## Auger resonant Raman effect: one core level, one final level

### Model and conventions

The model describes the S 1s → 6t$_{1u}$ excitation of SF$_6$ with fixed nuclei. The dipole operator has t$_{1u}$ symmetry, so linearly polarised light excites one combination of the three 6t$_{1u}$ components. The model therefore contains:

- the ground state, at energy zero;
- one core-excited level $|c\rangle$ at energy $w_r$;
- one ionic level at energy $E_f$, with two S 2p holes and an occupied 6t$_{1u}$ orbital, together with an Auger electron of kinetic energy $E$.

The photon energy is $w$. Continuum states are normalised per unit energy. The Coulomb coupling $V$ between $|c\rangle$ and the continuum is real and independent of $E$, and the continuum is taken as unbounded with a symmetric cut-off. Direct photoemission into the final channel is omitted. All widths are half widths at half maximum, and

$$L_a(x)=\frac{1}{\pi}\,\frac{a}{x^2+a^2}.$$

### One-step amplitude

To first order in the light coupling $d$, the amplitudes $c$ and $a_E$ obey

$$(w-w_r)\,c-\int V a_E\,dE=d,\qquad (w+i0-E_f-E)\,a_E=Vc .$$

Eliminating $a_E$ produces the self-energy

$$\int\frac{V^2\,dE}{w+i0-E_f-E}=-i\pi V^2\equiv-ig,$$

so that $c=d/(w-w_r+ig)$. The amplitude for emission is $Vc$, and the rate per unit electron energy is

$$\frac{2\pi}{\hbar}|Vc|^2\,\delta(w-E-E_f)=\frac{2\pi d^2}{\hbar}\,L_g(w-w_r)\,\delta(w-E-E_f),$$

where $g=\pi V^2$ was used. Excitation and decay form one amplitude, and energy conservation links $E$ to $w$, not to $w_r$.

### General statement

Let the light be stationary with spectral density $F(w)$. Let the final level decay exponentially with half width $f$, without interaction between the Auger electron and the later decay. Then $L_f$ replaces the delta function. In units of $2\pi d^2/\hbar$ the yield is

$$J(E)=\int F(w)\,L_g(w-w_r)\,L_f(w-E-E_f)\,dw .$$

**Narrow band**, $F=\delta(w-\Omega)$:

$$J=L_g(\Omega-w_r)\,L_f(\Omega-E-E_f).$$

The line lies at $E=\Omega-E_f$ and moves with slope 1. Its half width is $f$; the core width $g$ enters the height alone.

**Broad band**, $F=F_0$ constant: the convolution of two Lorentzians gives

$$J=F_0\,L_{g+f}(E+E_f-w_r).$$

The line is fixed at $E=w_r-E_f$, and its half width is $g$ when $f=0$.

### Closed solution between the limits

Take a sharp final level, $f=0$, and a Lorentzian band $F(w)=L_b(w-\Omega)$. With $y=E+E_f-w_r$ and detuning $\delta=\Omega-w_r$,

$$J=L_b(y-\delta)\,L_g(y).$$

A maximum satisfies

$$\frac{y-\delta}{(y-\delta)^2+b^2}+\frac{y}{y^2+g^2}=0 .$$

To first order in $\delta$ this gives

$$y=\frac{g^2}{g^2+b^2}\,\delta .$$

The slope at resonance falls from 1 for $b\to0$ to 0 for $b\to\infty$. At $\delta=0$, the condition $(h^2+b^2)(h^2+g^2)=2b^2g^2$ gives the half width $h$ of the line:

$$h^2=\frac{2b^2g^2}{b^2+g^2+\sqrt{b^4+6b^2g^2+g^4}} .$$

Hence $h/b\to1$ for $b\to0$ and $h\to g$ for $b\to\infty$, in agreement with the two limits of the general statement at $f=0$.

### Equal widths: one peak or two

Set $b=g$ and measure energy from the midpoint, $x=y-\delta/2$. Then $J=g^2/(\pi^2D)$ with

$$D=x^4+2x^2\left(g^2-\frac{\delta^2}{4}\right)+\left(g^2+\frac{\delta^2}{4}\right)^2,$$

$$\frac{dD}{dx}=4x\left(x^2+g^2-\frac{\delta^2}{4}\right).$$

For $|\delta|\le2g$ there is one peak, at $x=0$; it moves with slope $1/2$. For $|\delta|>2g$ the point $x=0$ is a minimum of $J$ between two equally high peaks at

$$E_\pm=\frac{\Omega+w_r}{2}-E_f\pm\sqrt{\frac{\delta^2}{4}-g^2} .$$

The ratio of the yield at the minimum to that at a peak is

$$\frac{J(0)}{J_{\rm peak}}=\frac{16g^2\delta^2}{(\delta^2+4g^2)^2}.$$

For $\delta\to+\infty$, $E_+-(\Omega-E_f)\to0$ and $E_--(w_r-E_f)\to0$: the two peaks approach the positions of the narrow-band and broad-band lines.

### Numbers

The assumed parameters are $w_r=$ 2490 eV, $E_f=$ 370 eV and $g=$ 0.3 eV, so the results belong to the model. The threshold is $2g=$ 0.600 eV. At $\delta=0$ and $b=g$ the half width is 0.193 eV, smaller than $g$.

| $\delta$ (eV) | narrow band, $E$ (eV) | $b=g$, $E$ (eV) | broad band, $E$ (eV) |
|---|---|---|---|
| 0.4 | 2120.40 | 2120.20 | 2120.00 |
| 1.0 | 2121.00 | 2120.10 and 2120.90 | 2120.00 |

The first detuning lies below the threshold and gives one peak, halfway between the two limiting lines. The second lies above it and gives two peaks, both between the limiting lines; the yield at the minimum is 0.779 of the peak yield.

The yield $J$ for $b=g$, divided by its maximum at each detuning, is plotted against the energy $x=y-\delta/2$ from the midpoint, with $g=$ 0.3 eV held fixed. The single peak at $\delta=$ 0.4 eV becomes flat-topped at the threshold $\delta=2g$, and at $\delta=$ 1.0 eV there are two equally high peaks with a shallow minimum between them.

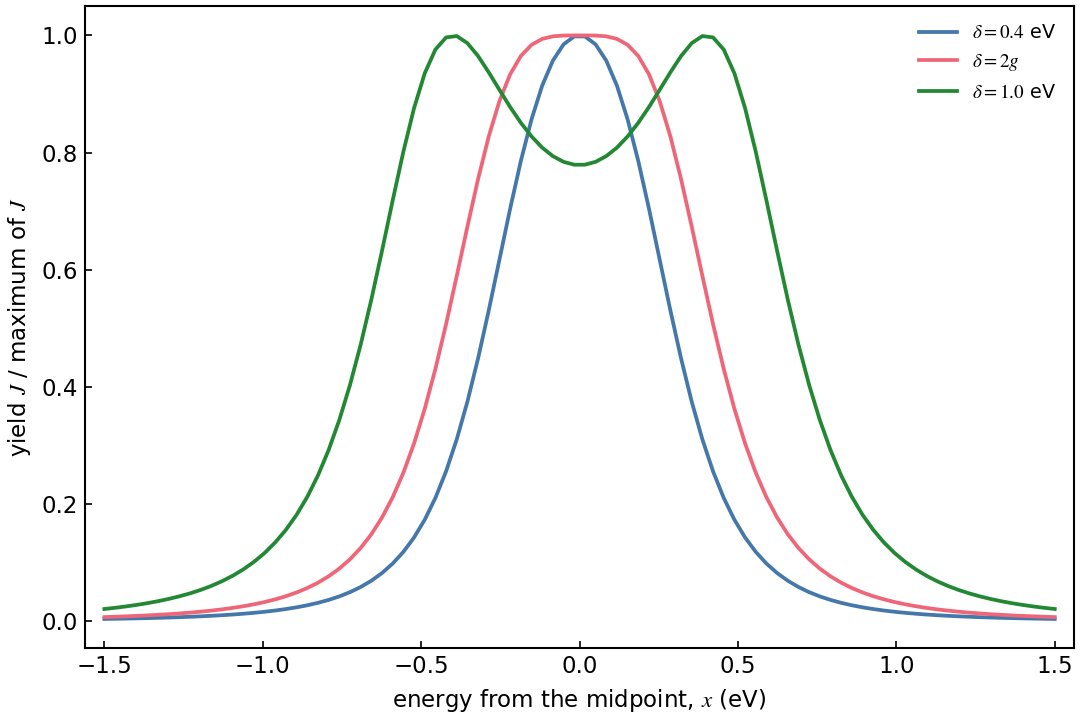

